# Dynamic avalanche in a power diode: limits and scaling

Holes extracted during reverse recovery add positive charge to the depleted n-base, steepen the field and lower the voltage at which avalanche begins. This tutorial derives that voltage, its limiting regimes and the power density it allows, for a model of a silicon diode rated at 6500 V and held at 400 K.

## Model and conventions

Let $x$ run from the p⁺n junction into the n-base, and let $E$ be the magnitude of the field. The reverse current density $J>0$ is prescribed and quasi-static. In the space-charge region it is carried by holes at the saturated velocity $v$, so $p=J/(qv)$. Donors and holes have the same sign of charge:

$$N_{\rm eff}=N_D+\frac{J}{qv},\qquad \frac{dE}{dx}=-s,\qquad s=\frac{qN_{\rm eff}}{\varepsilon}.$$

The region can extend at most a distance $d$. If the field is still finite there, a thin charge sheet that takes no voltage ends it, and the hole current enters at that edge.

Impact ionization follows a Fulop law, $\alpha=AE^7$. The onset voltage $V_{DA}$ is defined by $\int\alpha\,dx=1$, with the charge of the generated carriers left out of the field.

The relative permittivity is 11.7 (compiled value, Ioffe Institute, 300 K), assumed to hold at 400 K. The other parameters are assumed:

- $N_D$ = 10¹³ cm⁻³
- $v$ = 8 × 10⁶ cm/s
- $A$ = 10⁻³⁵ cm⁶ V⁻⁷
- $d$ = 0.06 cm

Temperature enters the model through these parameters.

## Dimensional analysis

Doping, current, velocity and permittivity enter through $s$ alone. The onset voltage therefore depends on $s$ (V/m²), $A$ (m⁶ V⁻⁷) and $d$ (m). With two independent dimensions, voltage and length, one dimensionless group remains:

$$F_0=(Ad)^{-1/7},\qquad \sigma=\frac{sd}{F_0},\qquad \frac{V_{DA}}{F_0d}=f(\sigma).$$

Here $F_0$ is the uniform field that satisfies the onset condition over the length $d$.

If the field reaches zero before $d$, the voltage cannot depend on $d$. The combination of $A$ and $s$ with the dimension of voltage is $A^{-1/4}s^{-3/4}$, which fixes the exponent $-3/4$. The prefactor needs the integral.

## Large σ: the triangular field

For a triangle with peak $E_c$ and width $w=E_c/s$,

$$\int_0^w A(E_c-sx)^7dx=\frac{AE_c^8}{8s}=1
\quad\Rightarrow\quad E_c=\left(\frac{8s}{A}\right)^{1/8}.$$

The area under the field is the voltage:

$$V_{DA}=\frac{E_c^2}{2s}=\frac{\varepsilon E_c^2}{2qN_{\rm eff}}
=\frac{1}{2}\left(\frac8A\right)^{1/4}\left(\frac{\varepsilon}{qN_{\rm eff}}\right)^{3/4}.$$

This requires $w\le d$. Setting $w=d$ gives the geometric crossover

$$s_*=\left(\frac{8}{Ad^8}\right)^{1/7},\qquad \sigma_*=8^{1/7},\qquad
J_*=v(\varepsilon s_*-qN_D).$$

When $J_*$ is positive, the triangle fits for $J\ge J_*$.

### Current against doping

Define $J_0=qvN_D$, $u=J/J_0$ and $V_0$ as the triangular formula at $J=0$. Then $V_{DA}=V_0(1+u)^{-3/4}$, with the limits

$$u\ll1:\quad V_{DA}=V_0\left[1-\tfrac{3}{4}u+O(u^2)\right],$$

$$u\gg1:\quad V_{DA}=V_0u^{-3/4}\left[1-\tfrac{3}{4u}+O(u^{-2})\right].$$

The leading terms meet at $u=1$, where holes and donors contribute equal charge. Since $J_0\propto v$, raising $v$ at fixed $J$ moves the device towards small $u$.

## Small σ: the nearly uniform field

For $\sigma<\sigma_*$ the field is a trapezoid. Write it about its mean $F=V_{DA}/d$, as $E=F+s(d/2-x)$. The term linear in $s$ integrates to zero, so

$$1=\left(\frac{F}{F_0}\right)^7\left[1+\frac{7}{4}\left(\frac{sd}{F}\right)^2+O\!\left(\frac{sd}{F}\right)^4\right]$$

and

$$V_{DA}=F_0d\left[1-\frac{\sigma^2}{4}+O(\sigma^4)\right].$$

Space charge therefore lowers the onset voltage first in second order. The full condition, with $y=V_{DA}/(F_0d)$, is

$$\frac{(y+\sigma/2)^8-(y-\sigma/2)^8}{8\sigma}=1 .$$

### Approaching the triangle

Let $r$ be the ratio of the field at $d$ to the peak field. The onset integral gives a peak field $E_c(1-r^8)^{-1/8}$, hence

$$V_{DA}=\frac{E_c^2}{2s}\,\frac{1-r^2}{(1-r^8)^{1/4}}.$$

Because the peak differs from $E_c$ in order $r^8$, $r=1-d/w$ to leading order. Just below the crossover the triangular voltage is therefore multiplied by $1-(1-d/w)^2$.

The passage from the trapezoid to the triangle is plotted as $V_{DA}/(F_0d)$ against $\sigma$, scaled variables in which one curve holds for all $s$, $A$ and $d$. The full onset voltage starts close to the uniform-field value 1, stays below the triangular formula and merges with it at $\sigma_*$ = 1.35, beyond which it falls as $\sigma^{-3/4}$.

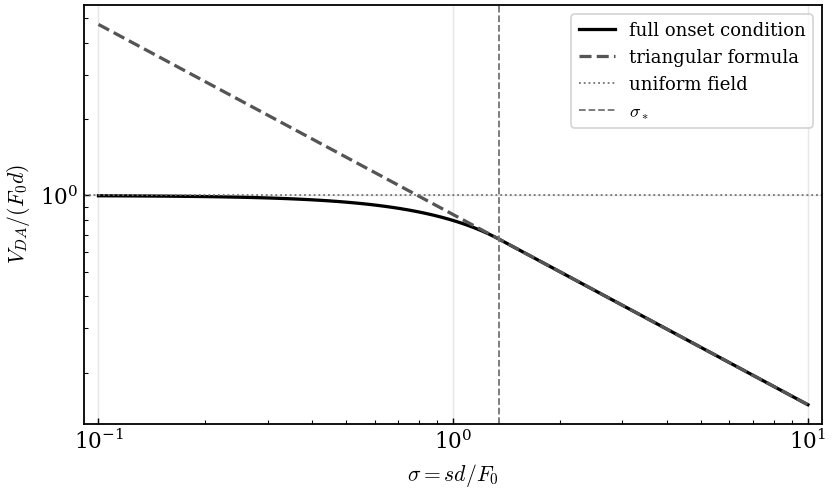

## Regimes of each parameter

| Regime | Leading $V_{DA}$ scales as | Leading relative correction |
|---|---|---|
| $\sigma\ll1$ | $A^{-1/7}d^{6/7}$ | $-\sigma^2/4$ |
| $\sigma\ge\sigma_*$, $u\ll1$ | $A^{-1/4}(\varepsilon/N_D)^{3/4}$ | $-3u/4$ |
| $\sigma\ge\sigma_*$, $u\gg1$ | $A^{-1/4}(\varepsilon v/J)^{3/4}$ | $-3/(4u)$ |

Since $\sigma=A^{1/7}d^{8/7}s$, small $d$, small $A$ or large $\varepsilon$ leads to the first row. Increasing $d$ beyond $w$ has no further effect on the onset voltage.

## The power-density limit

In the triangular regime,

$$JV_{DA}=\frac{\varepsilon vE_c^2}{2}\,\frac{J}{J+J_0}.$$

If $E_c$ were held fixed, the product would saturate at $\varepsilon vE_c^2/2$. Under the Fulop law $E_c$ grows as $N_{\rm eff}^{1/8}$, so for $J\gg J_0$

$$JV_{DA}\simeq\frac{1}{2}\left(\frac8A\right)^{1/4}(\varepsilon v)^{3/4}J^{1/4}.$$

The limit is thus a slowly rising boundary. Its local exponent,

$$\frac{d\ln(JV_{DA})}{d\ln J}=\frac{4+u}{4(1+u)},$$

falls from 1 towards 1/4 as $u$ increases and equals 5/8 at $u=1$. In the high-current limit, doubling the current multiplies the power density at onset by 1.19.

## Numbers for the model diode

The doping crossover is $J_0$ = 12.8 A/cm², and the geometric crossover is $J_*$ = 15.0 A/cm². Because $J_*>J_0$, no current satisfies both $J\ge J_*$ and $J\ll J_0$: the middle row of the regime table is absent in this diode.

At zero current $\sigma$ = 0.621, below $\sigma_*$ = 1.35. The full trapezoidal condition gives an onset of 8180 V, above the rated voltage. The triangular formula would give 1.08 × 10⁴ V, which is too high because that triangle does not fit into $d$.

The first row below uses the trapezoid, the others the triangle.

| $J$ (A/cm²) | $N_{\rm eff}$ (cm⁻³) | Width (cm) | Peak field (V/cm) | $V_{DA}$ (V) | $JV_{DA}$ (kW/cm²) |
|---|---|---|---|---|---|
| 10 | 1.78 × 10¹³ | 0.06 | 1.96 × 10⁵ | 6820 | 68.2 |
| 30 | 3.34 × 10¹³ | 0.0411 | 2.12 × 10⁵ | 4360 | 131 |
| 100 | 8.80 × 10¹³ | 0.0176 | 2.40 × 10⁵ | 2110 | 211 |
| 300 | 2.44 × 10¹⁴ | 0.00721 | 2.72 × 10⁵ | 982 | 295 |

At 100 A/cm² the fixed-field expression $\varepsilon vE_c^2/2$, with $E_c$ from the table, gives 238 kW/cm². The factor $J/(J+J_0)$ = 0.886 reduces it to the tabulated 211 kW/cm². Tripling the current to 300 A/cm² raises the power density by a factor of 1.40.

For a chosen voltage $U$ in the triangular regime, inversion gives the current density at onset:

$$J_{\max}=v\left[\varepsilon\left(\frac8A\right)^{1/3}(2U)^{-4/3}-qN_D\right].$$

At $U$ = 3600 V this is 42.5 A/cm², or 153 kW/cm². Since $J_{\max}+J_0\propto U^{-4/3}$, halving the voltage multiplies this sum by 2.52. In the model, the permissible extraction current is therefore set by the voltage present at the same instant, through a boundary that is not a constant-power curve.